\section*{Bond-centred hydrogen in germanium: how the stress pattern responds}

\paragraph{The question.}
Model bond-centred hydrogen in germanium as a centre with one nondegenerate level and a threefold axis $\mathbf n$ along one of the four bonds $[111]$, $[1\bar1\bar1]$, $[\bar11\bar1]$, $[\bar1\bar11]$. The crystal is compressed along $[111]$ by $s=0.3$~GPa at $T=50$~K. How do the lines respond when the load, the temperature or the freedom to reorient changes?

Stress and strain count positive in compression, and a positive shift $\Delta$ raises the level. We assume linear response and an energy reference that depends on the stress through its trace alone.

\paragraph{Why two coefficients suffice.}
A nondegenerate level shifts by $\Delta=\mathrm{tr}(A\sigma)$, with $\sigma$ the stress and $A$ a symmetric tensor. Threefold symmetry makes $A$ isotropic in the plane normal to the unit vector $\mathbf n$, so
\begin{equation}\label{eq:tensor}
\Delta=A_1\,\mathrm{tr}\,\sigma+A_2\left(3\,\mathbf n\cdot\sigma\mathbf n-\mathrm{tr}\,\sigma\right).
\end{equation}
A load along the unit vector $\mathbf u$ has $\sigma=s\,\mathbf u\mathbf u^{T}$. With $\cos\theta=\mathbf n\cdot\mathbf u$,
\begin{equation}\label{eq:angle}
\Delta=s\left[A_1+A_2(3\cos^2\theta-1)\right].
\end{equation}

\paragraph{What splits.}
Each centre keeps one level; the lines separate because the centres differ in $\theta$. The weights count orientations, taken as equally populated and frozen:
\begin{equation}\label{eq:pattern}
\begin{array}{cccc}
\text{load} & \cos^2\theta & \Delta/s & \text{weight}\\ \hline
{[100]} & 1/3 & A_1 & 4\\
{[111]} & 1 & A_1+2A_2 & 1\\
 & 1/9 & A_1-\tfrac23A_2 & 3\\
{[110]} & 2/3 & A_1+A_2 & 2\\
 & 0 & A_1-A_2 & 2
\end{array}
\end{equation}
The four dyads $\mathbf n\mathbf n^{T}$ sum to $\tfrac43$ times the unit tensor, so the weighted mean shift is $A_1s$ for every load direction.

\paragraph{Where the sizes come from.}
In terms of the strain $\varepsilon$, write $\Delta=a\,\mathrm{tr}\,\varepsilon+b\,(3\,\mathbf n\cdot\varepsilon\mathbf n-\mathrm{tr}\,\varepsilon)$. For $\mathbf n$ along a bond, the diagonal components cancel in the bracket. Cubic elasticity gives $\mathrm{tr}\,\varepsilon=\mathrm{tr}\,\sigma/(C_{11}+2C_{12})$ and $\varepsilon_{xy}=\sigma_{xy}/2C_{44}$, hence
\begin{equation}
A_1=\frac{a}{C_{11}+2C_{12}},\qquad A_2=\frac{b}{2C_{44}}.
\end{equation}
The compiled values for germanium are $C_{11}=129$, $C_{12}=48$ and $C_{44}=67$~GPa (Råsander 2015). We assume $a=1$~eV and $b=2$~eV, so the signs and sizes below are the model's. Then $A_1=4.44$ and $A_2=14.9$~meV/GPa.

Under the $[111]$ load the axial line (weight 1) shifts by $10.3$~meV and the oblique line (weight 3) by $-1.65$~meV. Their separation is $w=\tfrac83A_2s=11.9$~meV.

\paragraph{Change 1: turn the load to $[110]$.}
No bond now lies along the load, and the spread of $\cos^2\theta$ drops from $8/9$ to $2/3$. The splitting should fall to three quarters of $w$ about an unchanged mean. Equation~\eqref{eq:pattern} gives shifts of $5.81$ and $-3.14$~meV, separated by $2A_2s=8.96$~meV. Turning on to $[100]$ makes all four angles equivalent and leaves one line at $1.33$~meV.

The shift $\Delta$ of each bond orientation, from Eq.~\eqref{eq:angle}, is plotted for a load of $s=0.3$~GPa turned by an angle $\varphi$ from $[001]$, which is equivalent to $[100]$, through $[111]$ to $[110]$. The single line opens into three, which merge into the $1{:}3$ pattern at $[111]$, where the axial line reaches its maximum of $10.3$~meV, and into the $2{:}2$ pattern at $[110]$. The weighted mean stays at $A_1s$ throughout.

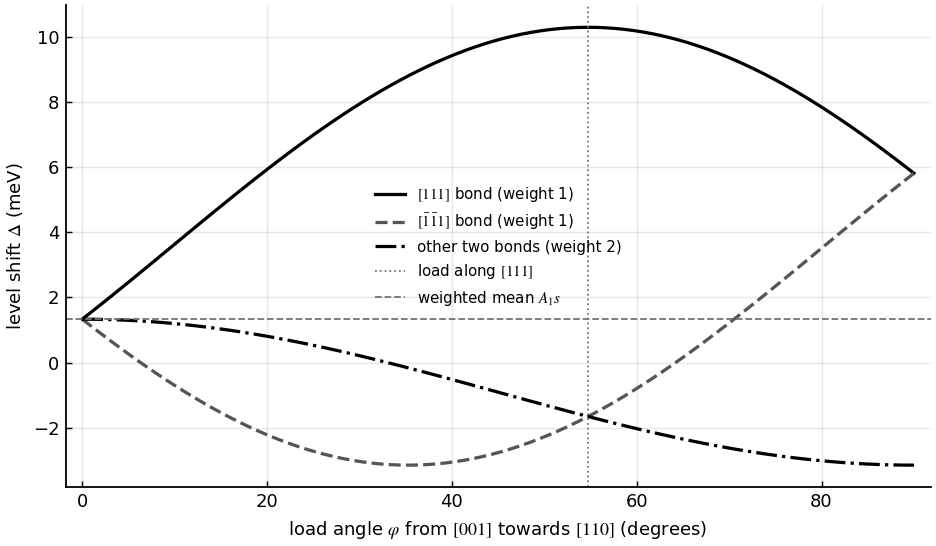

\paragraph{Change 2: misalign the $[100]$ load.}
A tilt $\delta$ towards $[110]$ brings two bond axes closer to the load and takes two further away. Since $\cos^2\theta$ is not stationary at $1/3$, a $2{:}2$ splitting should open in first order. With $\mathbf u=(\cos\delta,\sin\delta,0)$, Eq.~\eqref{eq:angle} gives
\begin{equation}
\Delta_\pm=s\,(A_1\pm A_2\sin2\delta).
\end{equation}
A tilt of $2^\circ$ splits the line by $0.625$~meV, which is $5.2$\,\% of $w$.

\paragraph{Change 3: add hydrostatic pressure.}
Pressure $P$ treats all bonds alike, so the pattern should move rigidly, upwards for $a>0$. The bracket in Eq.~\eqref{eq:tensor} vanishes for an isotropic stress, and every line gains $3A_1P$. For $P=0.2$~GPa this is $2.67$~meV, with $w$ unchanged.

\paragraph{Change 4: make the load biaxial.}
A film under equal in-plane compression $s$ carries a pressure $s$ plus a tension $s$ along its normal $\mathbf u$. Tension reverses the anisotropic term, so in a $(111)$ film the two lines should exchange order. Inserting $\sigma=s(1-\mathbf u\mathbf u^{T})$ into Eq.~\eqref{eq:tensor} gives
\begin{equation}
\Delta=s\left[2A_1-A_2(3\cos^2\theta-1)\right].
\end{equation}
The axial line lies at $-6.29$~meV and the oblique line at $5.65$~meV, again $w$ apart. A $(100)$ film has one line, at $2.67$~meV.

\paragraph{Change 5: warm the sample.}
Let electrons be emitted from a level $E$ to the conduction-band edge $E_c$ at the rate $e=\nu\exp[-(E_c-E)/k_BT]$, with $\nu$ common to all orientations and $A_2$ independent of temperature. Under the $[111]$ load the higher, axial level empties faster, and warming should reduce its advantage. Both $\nu$ and $E_c$, including its stress shift, cancel in
\begin{equation}
\frac{e_{\mathrm{ax}}}{e_{\mathrm{ob}}}=\exp\left(\frac{8A_2s}{3k_BT}\right).
\end{equation}
The ratio falls from $16.0$ at $50$~K to $10.1$ at $60$~K.

\paragraph{Change 6: let the centres reorient.}
Populations follow the total energy of the charge state present, whereas the level is the difference between the filled and empty states. By the same symmetry, the energy of the filled state has the form of Eq.~\eqref{eq:tensor} with its own anisotropy coefficient $B_2$, which $A_2$ does not fix. For $B_2>0$ the axial orientation costs energy under the $[111]$ load and should lose weight. If the centres are held filled until they reach equilibrium, the Boltzmann distribution gives the axial fraction
\begin{equation}
f=\frac{1}{1+3\exp(8B_2s/3k_BT)}.
\end{equation}
For an assumed $B_2=10$~meV/GPa at $50$~K, $f$ falls from $1/4$ to $0.0495$. The line positions stay those of Eq.~\eqref{eq:pattern}, while the weights change from $1{:}3$ to $1{:}19.2$.